# Huang diffuse scattering: reading point defects from the foot of a Bragg peak

**Conventions.** The scattering vector is $\mathbf K=\mathbf G+\mathbf q$, with $\mathbf G$ a reciprocal lattice vector that includes the factor $2\pi$. An atom at $\mathbf r$ scatters with amplitude $f e^{i\mathbf K\cdot\mathbf r}$, so X-ray intensity is in units of the scattering by one free electron. The crystal has one atom per primitive cell of volume $V_c$, and thermal motion is left out. Fourier transforms are $\tilde{\mathbf u}(\mathbf q)=\int \mathbf u(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r$. Repeated indices are summed in tensor equations with $C_{ijkl}$.

## Problem 1. From displacements to intensity

A defect at the origin moves the atom at $\mathbf r_n$ by $\mathbf u(\mathbf r_n)$, which falls as $1/r^2$. Find the part of its scattering that grows as $q\to0$. Then find the diffuse intensity of dilute, randomly placed defects whose amplitude changes add.

**Solution.** Since $e^{i\mathbf G\cdot\mathbf r_n}=1$, the defect changes the crystal's amplitude by

$$A=f\sum_n e^{i\mathbf q\cdot\mathbf r_n}\left(e^{i\mathbf K\cdot\mathbf u(\mathbf r_n)}-1\right)+\text{core term}.$$

The core term comes from a finite number of atoms, so it stays bounded. For real $x$, $|e^{ix}-1-ix|\le x^2/2$. With $x=\mathbf K\cdot\mathbf u$, the error of the linear term is at most a sum over $1/r^4$, which converges in three dimensions. The growing part therefore comes from the linear term.

For $q$ small against the spacing of reciprocal lattice points, the sum becomes an integral divided by $V_c$. Problem 2 shows that $\tilde{\mathbf u}\propto1/q$, so $\mathbf q\cdot\tilde{\mathbf u}$ is bounded and $\mathbf K$ may be replaced by $\mathbf G$:

$$A\simeq \frac{i f}{V_c}\,\mathbf G\cdot\tilde{\mathbf u}(\mathbf q).$$

Let each of $N$ sites hold a defect with independent probability $c$, in a random orientation. The mean amplitude per site feeds the Bragg peaks. The variance gives the diffuse intensity

$$N\left[c\langle|A|^2\rangle-c^2|\langle A\rangle|^2\right]\simeq Nc\,\langle|A|^2\rangle$$

to first order in $c$. Per defect,

$$I=\frac{|f|^2}{V_c^2}\left\langle|\mathbf G\cdot\tilde{\mathbf u}(\mathbf q)|^2\right\rangle .$$

## Problem 2. The elastic field in reciprocal space

Represent the defect by forces $\mathbf F^{(a)}$ at positions $\mathbf R^{(a)}$, with zero total force and zero torque. Its dipole tensor is $P_{ij}=\sum_a F_i^{(a)}R_j^{(a)}$. Find $\tilde{\mathbf u}$ in an infinite linear elastic medium.

**Solution.** Expanding the force density about the origin gives $-P_{ij}\partial_j\delta(\mathbf r)$ as its leading term. Equilibrium then reads

$$C_{ijkl}\,\partial_j\partial_l u_k=P_{ij}\,\partial_j\delta(\mathbf r).$$

With the stated transform, $\partial_j\to-iq_j$. Hence $C_{ijkl}q_jq_l\tilde u_k=iP_{ij}q_j$, and

$$\tilde u_i=i\left[C q q\right]^{-1}_{ik}P_{km}q_m,\qquad [Cqq]_{ik}=C_{ijkl}q_jq_l .$$

Write $\mathbf q=q\,\mathbf e$, $\mathbf G=G\,\mathbf g$ with unit vectors $\mathbf e,\mathbf g$, and $D_{ik}=C_{ijkl}e_je_l$. For a cubic crystal, without summation,

$$D_{ii}=C_{44}+(C_{11}-C_{44})e_i^2,\qquad D_{ij}=(C_{12}+C_{44})e_ie_j\quad(i\ne j).$$

As $D$ is symmetric, put $\mathbf w=D^{-1}\mathbf g$. The intensity becomes

$$I=\frac{|f|^2G^2}{V_c^2q^2}\,S,\qquad S=\left\langle(\mathbf w\cdot P\mathbf e)^2\right\rangle .$$

$S$ depends on the direction of $\mathbf q$ but not on its length. Along any fixed direction with $S\neq0$, the intensity follows $1/q^2$. It is unchanged by $P\to-P$, so this term does not tell an expanding defect from a contracting one.

## Problem 3. The isotropic case

Take $P_{ij}=p\,\delta_{ij}$ in an isotropic solid. Find the intensity and relate it to the volume change $\Delta V$ of a finite body with a free surface.

**Solution.** Isotropy means $C_{11}=C_{12}+2C_{44}$, which gives $D\mathbf e=C_{11}\mathbf e$. Therefore

$$\tilde{\mathbf u}=\frac{i p}{C_{11}}\frac{\mathbf q}{q^2}.$$

Compare this with the field $\mathbf u=A_0\mathbf r/r^3$. The component of its transform along $\mathbf q$ is

$$2\pi A_0\int_0^\infty dr\int_{-1}^{1}x\,e^{iqrx}dx=\frac{4\pi iA_0}{q}\int_0^\infty\left(\frac{\sin t}{t^2}-\frac{\cos t}{t}\right)dt=\frac{4\pi iA_0}{q}.$$

The last integral up to $T$ is $1-\sin T/T$, which tends to 1. So $4\pi A_0=p/C_{11}$, and

$$I=|f|^2\left(\frac{4\pi A_0}{V_c}\right)^2\frac{(\mathbf G\cdot\mathbf q)^2}{q^4}.$$

The intensity vanishes on the nodal plane $\mathbf q\perp\mathbf G$.

For a free body, multiply the equilibrium equation by position and integrate by parts. The volume integral of the elastic stress equals $P_{ij}$. Its trace in a cubic or isotropic solid gives

$$(C_{11}+2C_{12})\,\Delta V=\mathrm{Tr}\,P .$$

Here $\mathrm{Tr}\,P=3p$. With Poisson's ratio $\nu=C_{12}/(C_{11}+C_{12})$,

$$4\pi A_0=\Delta V\,\frac{C_{11}+2C_{12}}{3C_{11}}=\Delta V\,\frac{1+\nu}{3(1-\nu)} .$$

## Problem 4. Averaging over cubic orientations

All orientations related by cubic symmetry are equally populated. Reduce $S$ to invariants of $P$.

**Solution.** Because $P$ is symmetric,

$$\mathbf w\cdot P\mathbf e=\sum_iP_{ii}w_ie_i+\sum_{i<j}P_{ij}(w_ie_j+w_je_i).$$

Reversing an axis changes the sign of the off-diagonal components that carry its index. This removes the cross terms between different off-diagonal components and between off-diagonal and diagonal ones. Permuting the axes makes the remaining averages equal within each kind. Collecting terms gives $S=\gamma_1\pi_1+\gamma_2\pi_2+\gamma_3\pi_3$, with

$$\pi_1=\tfrac19(\mathrm{Tr}P)^2,\qquad \gamma_1=(\mathbf w\cdot\mathbf e)^2,$$

$$\pi_2=\tfrac16\sum_{i<j}(P_{ii}-P_{jj})^2,\qquad \gamma_2=\sum_iw_i^2e_i^2-\tfrac13(\mathbf w\cdot\mathbf e)^2,$$

$$\pi_3=\tfrac23\sum_{i<j}P_{ij}^2,\qquad \gamma_3=\tfrac12\sum_{i<j}(w_ie_j+w_je_i)^2 .$$

The three invariants measure dilatation, unequal diagonal components and shear components along the cube axes.

## Problem 5. Three scans for three invariants

Find $S$ for these scans, with $C'=(C_{11}-C_{12})/2$:

- L: $\mathbf G\parallel[100]$, $\mathbf q\parallel[100]$
- T: $\mathbf G\parallel[110]$, $\mathbf q\parallel[1\bar10]$
- O: $\mathbf G\parallel[100]$, $\mathbf q\parallel[010]$

**Solution.** In each scan $\mathbf g$ is an eigenvector of $D$, with eigenvalue $C_{11}$, $C'$ and $C_{44}$ respectively. So $\mathbf w$ is $\mathbf g$ divided by that eigenvalue. Inserting the components gives

$$S_L=\frac{\pi_1+\frac23\pi_2}{C_{11}^2},\qquad S_T=\frac{\pi_2}{2C'^2},\qquad S_O=\frac{\pi_3}{2C_{44}^2}.$$

Solving for the invariants,

$$\pi_1=C_{11}^2S_L-\tfrac43C'^2S_T,\qquad \pi_2=2C'^2S_T,\qquad \pi_3=2C_{44}^2S_O .$$

## Problem 6. Split interstitials in an aluminium wiring metal

Electron irradiation has left ⟨100⟩ split interstitials in fcc Al: two atoms share one site, and their axis lies along a cube axis. Treat the interstitials alone, at random sites and equally shared among the three axes. Predict the three scans at $q$ = 0.2 nm⁻¹ for a concentration of 10⁻⁴ per host atom.

The room-temperature elastic constants are compiled values listed by Blaschke: $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa. The model assumes a cubic lattice parameter of 0.4 nm. It also assumes dipole components $P_\parallel$ = 16 eV along the axis of the pair and $P_\perp$ = 14 eV across it.

**Solution.** The fourfold axis of the pair makes $P$ diagonal in the cube axes, with two equal transverse components. Thus

$$\pi_1=\tfrac19(P_\parallel+2P_\perp)^2,\qquad \pi_2=\tfrac13(P_\parallel-P_\perp)^2,\qquad \pi_3=0 .$$

The values are $\pi_1$ = 215 eV² and $\pi_2$ = 1.33 eV². The primitive cell has $V_c$ = 0.0160 nm³, one quarter of the cubic cell. The free-body volume change is $\Delta V$ = 0.0310 nm³, or 1.94 $V_c$ per interstitial.

Use the 400 reflection for scans L and O, and 220 for scan T. Inserting $S$ into the intensity formula gives, in units of $|f|^2$ at the reflection concerned:

| Scan | Intensity per interstitial | Intensity per host atom |
|---|---|---|
| L, at 400 | 1.88 × 10⁵ | 18.8 |
| T, at 220 | 6140 | 0.614 |
| O, at 400 | 0 | 0 |

The zero extends beyond scan O. For any $\mathbf q\perp[100]$ near 400, $\mathbf w=\mathbf g/C_{44}$ still holds, and a diagonal $P$ gives $\mathbf w\cdot P\mathbf e=0$ for each orientation of the pair. The whole plane through 400 perpendicular to $\mathbf G$ is therefore nodal for the Huang term. At 220 the transverse scan is nonzero because $P_\parallel\ne P_\perp$.

Scan O separates this model from a rival one. Let the rival defect have the same diagonal components and one off-diagonal component, assumed to be 2 eV, with all its cubic orientations equally populated. Then $\pi_3$ = 2.67 eV², and scan O gives 1.64 × 10⁴ $|f|^2$ per defect instead of zero. Within these models, a vanishing $1/q^2$ term in scan O together with a finite one in scan T identifies a dipole tensor that is diagonal in the cube axes with unequal diagonal components, as the ⟨100⟩ split interstitial has.

The split interstitial's intensity falls to zero where $\mathbf q$ is perpendicular to [100], while the rival's stays finite there. Plotted is the Huang intensity per defect near 400 as $\mathbf q$ turns in the (001) plane through the direction of scan O, with $q$ = 0.2 nm⁻¹ and the rival's off-diagonal component at 2 eV.

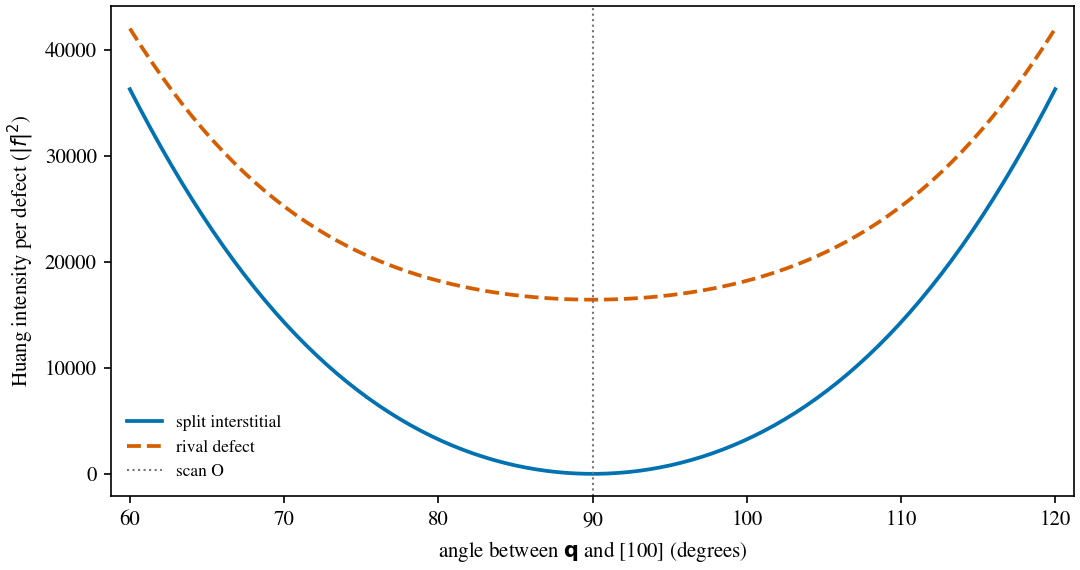

